Dear colleague,

The selectivity of an HF vapour etch of SiO$_2$ over Si$_3$N$_4$ in the presence of NH$_3$ has a ceiling in the model below, and six etch rates suffice to infer it. I call the target SiO$_2$ film A and the stop film Si$_3$N$_4$ film B. The selectivity is $S=R_A/R_B$, the ratio of their thickness-loss rates.

\textbf{The readings.} The following rates are made up for this exercise and rounded as data are. The temperature is 450 K and the HF partial pressure is held at 50 Pa, while the NH$_3$ partial pressure $p$ is varied.

\begin{center}
\begin{tabular}{lccc}
\hline
NH$_3$ pressure (Pa) & 0 & 10 & 40 \\
\hline
$R_A$ (nm/s) & 1.21 & 0.815 & 0.352 \\
$R_B$ (nm/s) & 0.149 & 0.0402 & 0.00655 \\
\hline
\end{tabular}
\end{center}

Each rate carries an independent relative standard error $\sigma$ of 2\%. I write $p_1$ and $p_2$ for the two nonzero pressures, $r=p_2/p_1$, and $R_{i0},R_{i1},R_{i2}$ for the three rates of film $i$. The task is to find the number $n$ of vacant sites that an etch event needs, the adsorption constants of NH$_3$ on both films, and the ceiling of $S$.

\textbf{The model.} NH$_3$ and HF adsorb reversibly on the same sites, one molecule to a site, and both adsorption equilibria are maintained during etching. NH$_3$ acts on the rates by blocking sites; its reactions with HF or with the films are left out. With constants $K_i^\circ$ for NH$_3$ and $H_i$ for HF at pressure $q$, the coverages are $K_i^\circ p\,\theta_i$ and $H_i q\,\theta_i$, where $\theta_i$ is the vacant fraction. The fractions sum to one, so
\begin{equation}
\theta_i=\frac{1}{1+H_i q+K_i^\circ p}.
\end{equation}
An etch event needs $n$ vacant sites, with the same whole number $n$ on both films. If the sites are occupied independently, the rate is $R_i=\kappa_i\theta_i^{\,n}$, where $\kappa_i$ may depend on temperature and $q$ but not on $p$. Taking out the factor $1+H_iq$ gives
\begin{equation}
R_i=\frac{R_{i0}}{(1+K_i p)^n},\qquad K_i=\frac{K_i^\circ}{1+H_i q},\qquad R_{i0}=\frac{\kappa_i}{(1+H_i q)^n}.
\label{rate}
\end{equation}
The constants $K_i$ that your rates can deliver are thus apparent ones, belonging to the HF pressure of the run. With $S_0=R_{A0}/R_{B0}$,
\begin{equation}
S(p)=S_0\left(\frac{1+K_B p}{1+K_A p}\right)^{n},\qquad
\frac{d\ln S}{dp}=\frac{n(K_B-K_A)}{(1+K_A p)(1+K_B p)}.
\end{equation}
For $K_B>K_A$ the selectivity rises with $p$ towards
\begin{equation}
S_\infty=S_0\left(\frac{K_B}{K_A}\right)^{n}=\frac{\kappa_A}{\kappa_B}\left(\frac{K_B^\circ}{K_A^\circ}\right)^{n},
\label{ceiling}
\end{equation}
which no finite pressure reaches. The second form shows that HF adsorption drops out of the ceiling, apart from any dependence of $\kappa_A/\kappa_B$ on $q$.

\textbf{Finding $n$.} For one film, let $y_j=\ln(R_0/R_j)$ and $\nu=1/n$. Equation \eqref{rate} says $e^{\nu y_j}=1+Kp_j$. Dividing the relation for $p_2$ by that for $p_1$ removes $K$:
\begin{equation}
\frac{e^{\nu y_2}-1}{e^{\nu y_1}-1}=r.
\label{root}
\end{equation}
For $y_2>y_1>0$ the logarithmic derivative of the left side with respect to $\nu$ is $g(y_2)-g(y_1)$, with $g(y)=y/(1-e^{-\nu y})$. Since $e^{z}>1+z$ for $z>0$, $g$ increases with $y$. The left side therefore rises from $y_2/y_1$ without bound, and there is one positive root if $y_2/y_1<r$. Both films meet this condition, with $y_2/y_1$ equal to 3.12 for A and 2.38 for B, against $r=$ 4.

Now let each rate have a small relative error $\varepsilon_j=\delta R_j/R_j$, so that $\delta y_j=\varepsilon_0-\varepsilon_j$. Write $a_j=e^{\nu y_j}$. Differentiating $a_2-1=r(a_1-1)$ and using $a_2-ra_1=1-r$, I obtain
\begin{equation}
\frac{\delta n}{n}=-\frac{a_2\varepsilon_2-r a_1\varepsilon_1+(r-1)\varepsilon_0}{D},\qquad D=y_2a_2-r\,y_1a_1 .
\end{equation}
The three errors are independent, hence
\begin{equation}
\frac{\sigma_n}{n}=\frac{\sigma}{D}\sqrt{a_2^2+r^2a_1^2+(r-1)^2}.
\end{equation}
Solving \eqref{root} with $n$ treated as a real number gives 1.83 $\pm$ 0.48 from film A and 2.06 $\pm$ 0.089 from film B. The strongly inhibited film fixes $n$ more tightly.

Because $n$ is a whole number by premise, the candidates can also be tried directly. For a chosen $n$, the outer readings predict the middle one, since $R^{-1/n}$ is linear in $p$:
\begin{equation}
R_1^{-1/n}=\left(1-\frac1r\right)R_0^{-1/n}+\frac1r\,R_2^{-1/n}.
\end{equation}
The relative error of the predicted $R_1$ is $w_0\varepsilon_0+w_2\varepsilon_2$, where the weights are the shares of the two terms on the right. They are positive and sum to one, so $w_0^2+w_2^2<1$. The logarithm of measured over predicted rate then has a standard error between $\sigma$ and $\sqrt2\,\sigma$, the latter being 2.8\%. The logarithms themselves, in per cent, are:

\begin{center}
\begin{tabular}{ccc}
\hline
$n$ & film A & film B \\
\hline
1 & 8.1 & 55 \\
2 & −0.81 & 1.8 \\
3 & −3.6 & −18 \\
\hline
\end{tabular}
\end{center}

For film B, $n=1$ and $n=3$ miss by more than five times the larger standard error, whereas $n=2$ agrees within one. Film A also agrees with $n=2$, but by itself it would not exclude $n=3$ at two standard errors. I therefore adopt $n=2$ for both films.

\textbf{The adsorption constants.} With $n$ settled, the outer readings give
\begin{equation}
K_i=\frac{a_i-1}{p_2},\qquad a_i=\left(\frac{R_{i0}}{R_{i2}}\right)^{1/n}.
\end{equation}
From here on, $a_i$ carries the film label and belongs to $p_2$. Since $\delta a_i/a_i=(\varepsilon_{i0}-\varepsilon_{i2})/n$,
\begin{equation}
\frac{\sigma_{K_i}}{K_i}=\frac{\sqrt2\,\sigma}{n}\,\frac{a_i}{a_i-1}.
\end{equation}
The results are

\begin{center}
\begin{tabular}{lcc}
\hline
 & value (1/Pa) & relative error (\%) \\
\hline
$K_A$ & 0.0214 & 3.1 \\
$K_B$ & 0.0942 & 1.8 \\
\hline
\end{tabular}
\end{center}

These errors are conditional on $n=2$ and on pressures free of error. A common scale error of the pressure gauge would multiply both constants by the same factor. It would leave $r$, $n$ and $K_B/K_A$ unchanged, and with them the ceiling.

\textbf{The ceiling and its error.} Inserting the constants in \eqref{ceiling} gives
\begin{equation}
S_\infty=\frac{R_{A0}}{R_{B0}}\left(\frac{a_B-1}{a_A-1}\right)^{n}.
\end{equation}
It is tempting to add the errors of $S_0$, $K_A$ and $K_B$ in quadrature, but $R_{A0}$ and $R_{B0}$ enter both $S_0$ and the constants. Collecting the coefficient of each reading first,
\begin{equation}
\frac{\delta S_\infty}{S_\infty}=\frac{a_A\varepsilon_{A2}-\varepsilon_{A0}}{a_A-1}-\frac{a_B\varepsilon_{B2}-\varepsilon_{B0}}{a_B-1},
\end{equation}
and therefore
\begin{equation}
\frac{\sigma_{S_\infty}}{S_\infty}=\sigma\sqrt{G(a_A)+G(a_B)},\qquad G(a)=\frac{a^2+1}{(a-1)^2}.
\label{error}
\end{equation}
The careless sum would put $1+2a^2/(a-1)^2$ in place of $G(a)$, which is too large by $2a/(a-1)$ for each film.

The numbers are $S_0=$ 8.12 and $S_\infty=$ 158 $\pm$ 8.8, a relative error of 5.6\%. The careless sum would have given 7.6\%. The largest selectivity in your table, at $p_2$, is 53.7, still below half the inferred ceiling.

Film A supplies 78\% of the variance. The reason is in \eqref{error}: $G$ has the derivative $-2(a+1)/(a-1)^3$, so it falls as $a$ grows, and the weakly inhibited film has the smaller $a$. The two films thus divide the work. Film B determines $n$, and film A limits the precision of the ceiling.

This also tells you where to measure next. If the top pressure were doubled to 80 Pa, with the inferred constants and the same relative error per rate, the error of $S_\infty$ would drop to 4.1\%.

\textbf{What the ceiling costs.} Suppose you want a fraction $f$ of the ceiling, with $S_0/S_\infty<f<1$. Put $\varphi=f^{1/n}$ and $\rho=K_A/K_B$. The condition $S=fS_\infty$ reads $\rho+K_Ap=\varphi(1+K_Ap)$, so
\begin{equation}
1+K_A p=\frac{1-\rho}{1-\varphi},\qquad
\frac{R_A}{R_{A0}}=\left(\frac{1-\varphi}{1-\rho}\right)^{n}.
\end{equation}
As $f$ approaches one, the target rate goes to zero. If the premises hold up to the pressures concerned, your films would give:

\begin{center}
\begin{tabular}{ccc}
\hline
$f$ & NH$_3$ pressure (Pa) & $R_A$ (nm/s) \\
\hline
1/2 & 76.8 & 0.174 \\
9/10 & 659 & 0.00533 \\
\hline
\end{tabular}
\end{center}

Going from half the ceiling to nine tenths of it multiplies the selectivity by 1.8 and divides the target rate by 32.6. The pressure to choose follows from the slowest target rate you can accept: the second relation gives $\varphi$ from that rate, and the first then gives $p$.

NH$_3$ pressure $p$ runs along the horizontal axis of the figure, which shows the selectivity as a fraction of its ceiling and the target rate as a fraction of $R_{A0}$, both calculated with $n=2$ and the inferred constants at 450 K and an HF pressure of 50 Pa. Between the two marked pressures, those of the table above, the selectivity curve flattens while the target rate keeps falling steeply. Beyond 40 Pa, your highest NH$_3$ pressure, both curves are extrapolations of the model.

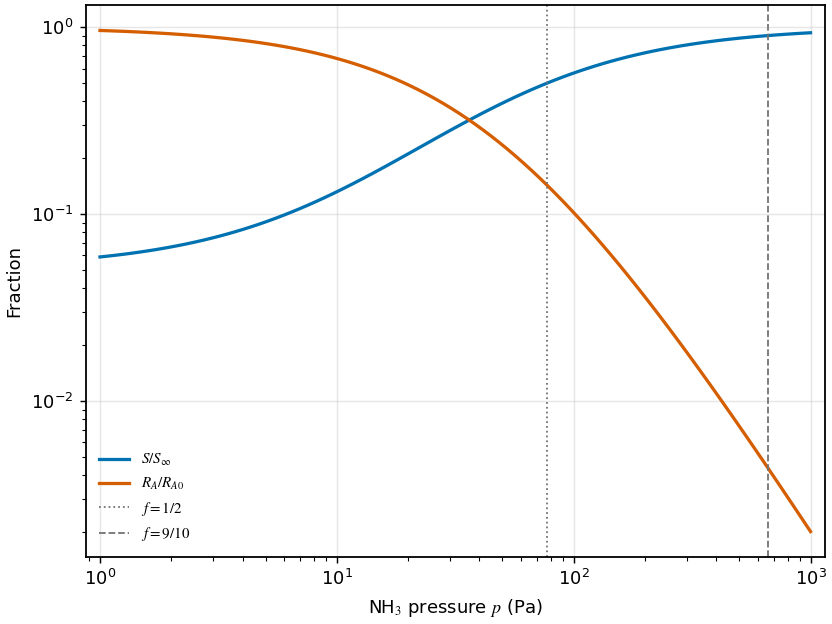

With best wishes,

Your theorist